# Water tolerance of a silicon nitride film in N₂ and H₂

## Question

A Si₃N₄ film is deposited in pulses of precursor. Between the pulses a precursor-free gas flows over the film at 1100 K. Its feed mole fractions are $h$ = 0.4 for H₂, $n$ = 0.4 for N₂ and $w_\text{in}$ = 3 ppm for water, where 1 ppm is a mole fraction of $10^{-6}$. Argon makes up the balance. At a total pressure $P_0$ = 10 kPa a hygrometer in the exhaust reads $w_\text{out}$ = 1.8 ppm, because the film has gettered part of the water.

**(a)** Find the water mole fraction that the nitride tolerates at $P_0$ before SiO₂ appears.

**(b)** The feed composition stays as it is. Find the total pressure above which the film stays free of oxide.

### Premises and conventions

- The gas is ideal. Temperature and total pressure are uniform over the film.
- The solids are pure Si₃N₄ and pure SiO₂, each with activity 1. Oxynitride and dissolved oxygen are excluded from the model.
- The reaction of the film with water is the one process that changes the gas. No ammonia forms, and the walls take up no water.
- Where oxide forms, nitride remains in contact with the gas.
- The standard pressure is $p^\circ$ = 100 kPa.
- The reaction is written for one mole of silicon, so the nitride is SiN$_{4/3}$. Its standard Gibbs energy at the stated temperature is an assumed model parameter, $\Delta G^\circ$ = −210 kJ/mol. Numerical results that depend on it belong to this model.

## Attempt marked WRONG

**This attempt reaches a wrong answer to part (b).** Its lines are numbered for reference.

**W1.** The reaction is

$$\text{SiN}_{4/3} + 2\,\text{H}_2\text{O} = \text{SiO}_2 + 2\,\text{H}_2 + \tfrac{2}{3}\,\text{N}_2 .$$

**W2.** At equilibrium $K = (p_{\text{H}_2}/p_{\text{H}_2\text{O}})^2\,(p_{\text{N}_2}/p^\circ)^{2/3}$, so the tolerated water mole fraction is

$$w_\text{lim}(P) = \frac{h}{\sqrt K}\left(\frac{nP}{p^\circ}\right)^{1/3}.$$

**W3.** At $P_0$ this gives $w_\text{lim}(P_0)$ = 1.41 ppm.

**W4.** The hygrometer shows the water left in the gas after contact with the film. The water to compare with the limit is therefore $w_\text{out}$ = 1.8 ppm.

**W5.** The tolerance grows as $P^{1/3}$. Setting it equal to $w_\text{out}$ gives

$$P_\text{wrong} = P_0\left(\frac{w_\text{out}}{w_\text{lim}(P_0)}\right)^3 ,$$

which is 20.7 kPa.

**Wrong answer to (b):** the film is free of oxide above 20.7 kPa.

## The symptom

Put the answer back into the reactor. Set the pressure to $P_\text{wrong}$ and suppose that the film is free of oxide, as the attempt claims.

A film on which no oxide forms consumes no water. By the premises nothing else consumes it either. The gas then carries the full feed water, 3 ppm, from the inlet to the exhaust. By W5, however, the tolerance at this pressure is 1.80 ppm. The feed water exceeds it, so oxide forms. The supposition of an oxide-free film contradicts itself.

The oxygen balance at $P_0$ shows where the contradiction comes from. Let $g$ be the moles of water consumed per mole of feed. Each mole of water consumed releases one mole of H₂ and one third of a mole of N₂, so the total amount of gas becomes $1+g/3$. The exhaust reading then obeys

$$w_\text{out} = \frac{w_\text{in}-g}{1+g/3}, \qquad\text{hence}\qquad g = \frac{w_\text{in}-w_\text{out}}{1+w_\text{out}/3}.$$

This is 1.20 µmol of water per mole of feed. Its oxygen lies in the film as $g/2$, or 0.600 µmol, of SiO₂. The lower water content that the attempt takes as its starting point was produced by the oxide that the new pressure is meant to prevent.

## The faulty line

The faulty line is **W4**. It compares the limit with the feed water after the film has gettered part of it.

The limit in W2 is a condition on the gas that touches the film. Part (b) asks for a state in which the whole film is free of oxide. In that state no gettering takes place, and the gas that touches the film is the feed gas. The reading $w_\text{out}$ belongs to a different state, one in which oxide is forming.

Lines W1 to W3 stand, and so does the cube in W5. The quantity inserted into the cube has to be replaced.

## Mended derivation

### Step 1: the limit for a general nitride

For a nitride MN$_x$ and an oxide MO$_y$ the balanced reaction is

$$\text{MN}_x + y\,\text{H}_2\text{O} = \text{MO}_y + y\,\text{H}_2 + \tfrac{x}{2}\,\text{N}_2 .$$

With both solids at activity 1, the reaction Gibbs energy is

$$\Delta G = \Delta G^\circ + RT\ln Q, \qquad Q = \left(\frac{p_{\text{H}_2}}{p_{\text{H}_2\text{O}}}\right)^{y}\left(\frac{p_{\text{N}_2}}{p^\circ}\right)^{x/2}.$$

The standard pressure cancels from the first factor, because H₂ and H₂O carry the same coefficient. With $K = \exp(-\Delta G^\circ/RT)$ this becomes $\Delta G = RT\ln(Q/K)$.

If $\Delta G > 0$, the nitride has no driving force to turn into oxide. This condition is $Q > K$. Solving it for the water ratio gives

$$\frac{p_{\text{H}_2\text{O}}}{p_{\text{H}_2}} < \left[\frac{(p_{\text{N}_2}/p^\circ)^{x/2}}{K}\right]^{1/y}.$$

### Step 2: mole fractions and total pressure

Insert $p_{\text{H}_2\text{O}} = wP$, $p_{\text{H}_2} = hP$ and $p_{\text{N}_2} = nP$. The total pressure cancels on the left and remains on the right:

$$w < w_\text{lim}(P) = h\,K^{-1/y}\left(\frac{nP}{p^\circ}\right)^{x/(2y)}.$$

At fixed $h$ and $n$ the tolerated water mole fraction therefore scales as $P^{x/(2y)}$. The pressure dependence comes from the nitrogen that the reaction releases: a higher nitrogen pressure opposes the loss of nitrogen from the film.

### Step 3: silicon nitride, part (a)

For SiN$_{4/3}$ and SiO₂, $x = 4/3$ and $y = 2$. The exponent is $x/(2y) = 1/3$, and

$$w_\text{lim}(P) = \frac{h}{\sqrt K}\left(\frac{nP}{p^\circ}\right)^{1/3}.$$

The assumed $\Delta G^\circ$ gives $K$ = 9.37 × 10⁹. At $P_0$ the tolerance is

**Answer to (a):** $w_\text{lim}(P_0)$ = 1.41 ppm.

The feed water of 3 ppm lies above this value, so oxide forms at $P_0$. The exhaust gas is still oxidising. With the released H₂ and N₂ included, its reaction Gibbs energy is −4.43 kJ/mol, which is negative. The gas thus leaves the reactor before it has reached equilibrium with the two solids.

### Step 4: which water enters the comparison

The claim is that a film without oxide at the start stays free of oxide if $w_\text{in} < w_\text{lim}(P)$, and that it does not if $w_\text{in} > w_\text{lim}(P)$.

*First case.* Let $w_\text{in} < w_\text{lim}(P)$. The gas enters with the feed composition, for which $\Delta G > 0$. No oxide forms at the inlet and no water is consumed there, so the gas moves on unchanged. The same argument holds at each following point of the film.

*Second case.* Let $w_\text{in} > w_\text{lim}(P)$. At the inlet edge the film meets gas of the feed composition, for which $\Delta G < 0$. Pure nitride is then unstable against oxide at that edge, whatever the water content further downstream.

The water in the comparison is therefore $w_\text{in}$.

### Step 5: the pressure, part (b)

The threshold follows from $w_\text{lim}(P) = w_\text{in}$. Dividing this by the expression for $w_\text{lim}(P_0)$ removes $K$, $h$ and $n$:

$$\frac{w_\text{in}}{w_\text{lim}(P_0)} = \left(\frac{P}{P_0}\right)^{1/3}, \qquad P_\text{min} = P_0\left(\frac{w_\text{in}}{w_\text{lim}(P_0)}\right)^3 .$$

**Answer to (b):** the film stays free of oxide above $P_\text{min}$ = 95.7 kPa.

At $P_\text{min}$ itself $\Delta G = 0$ for the feed gas, and above it $\Delta G > 0$.

The tolerance curve flattens as the pressure rises, so it crosses the level of the exhaust reading at $P_\text{wrong}$ but reaches the feed water only at the much higher $P_\text{min}$. The curve shows $w_\text{lim}(P)$ at 1100 K for $h$ = 0.4, $n$ = 0.4 and the assumed $\Delta G^\circ$; the horizontal lines mark the feed water of 3 ppm and the reading of 1.8 ppm taken at $P_0$. Between the two pressures the tolerance lies above the reading but below the feed water, and oxide still forms.

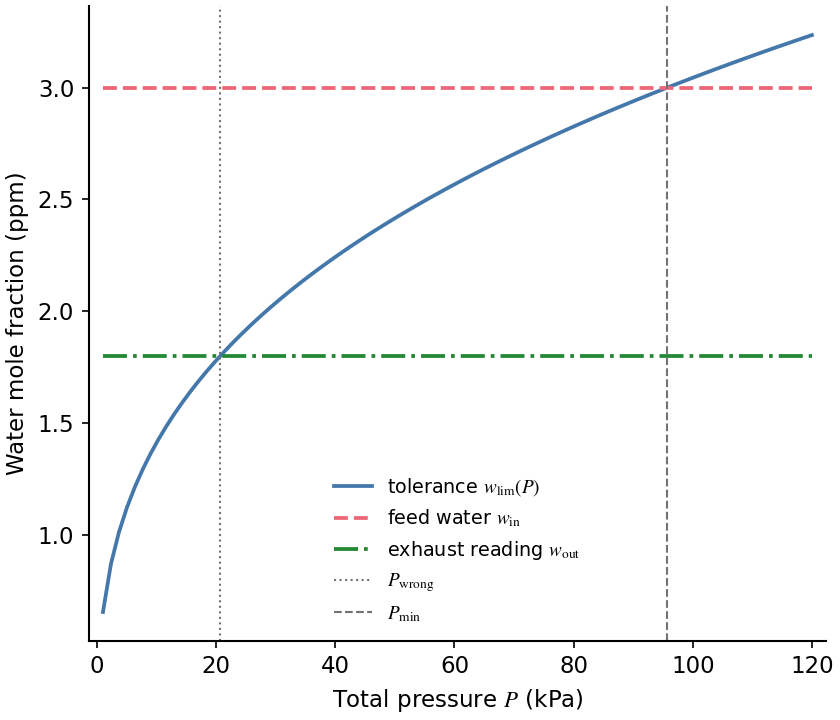

## Size of the error

### In the pressure

The two pressures differ by the factor

$$\frac{P_\text{min}}{P_\text{wrong}} = \left(\frac{w_\text{in}}{w_\text{out}}\right)^3 ,$$

which is 4.63. The water itself was misjudged by a factor of 1.67, and the cube enlarges this. The factor contains neither $K$ nor the temperature, so the assumed $\Delta G^\circ$ does not affect it.

For a general nitride the same steps give $(w_\text{in}/w_\text{out})^{2y/x}$. The smaller the exponent $x/(2y)$ of the tolerance, the more strongly a given error in the water enters the pressure.

### In the driving force

For the feed gas at pressure $P$, Steps 1 and 2 give

$$\Delta G = -2RT\ln\frac{w_\text{in}}{w_\text{lim}(P)} .$$

The three pressures compare as follows.

| Total pressure (kPa) | Tolerated water (ppm) | Feed water (ppm) | Feed water / tolerance | Verdict for the feed |
|---|---|---|---|---|
| 10, given | 1.41 | 3 | 2.12 | oxide forms |
| 20.7, wrong answer | 1.80 | 3 | 1.67 | oxide forms |
| 95.7, mended answer | 3 | 3 | 1 | threshold |

At the wrong pressure $\Delta G$ is −9.34 kJ/mol of silicon. The attempt takes it to be zero.

### In the film

Let the gas at $P_\text{wrong}$ come to equilibrium with nitride and oxide before it leaves. With $g$ moles of water consumed per mole of feed, the equilibrium condition is

$$\frac{w_\text{in}-g}{h+g} = \frac{1}{\sqrt K}\left(\frac{n+g/3}{1+g/3}\,\frac{P_\text{wrong}}{p^\circ}\right)^{1/3}.$$

Its root is $g$ = 1.20 µmol per mole of feed. The film takes up 40.0 percent of the feed water and gains 0.600 µmol of SiO₂ per mole of feed. The attempt predicts none.

The exhaust then contains 1.80 ppm of water, which to three figures is the reading that the attempt started from. A second comparison of the exhaust with the limit would find the two equal to three figures while the film goes on gaining oxide. Comparing the inlet water with the exhaust water exposes the error, since their difference is the oxygen that enters the film.

### In the drying of the feed

The threshold can also be met at $P_0$ by drying the feed. The feed water must then fall by the factor $w_\text{in}/w_\text{lim}(P_0)$ = 2.12. Line W4 would ask for the factor $w_\text{out}/w_\text{lim}(P_0)$ = 1.27. A feed dried by this smaller factor still carries 2.36 ppm, against a tolerance of 1.41 ppm, and oxide forms.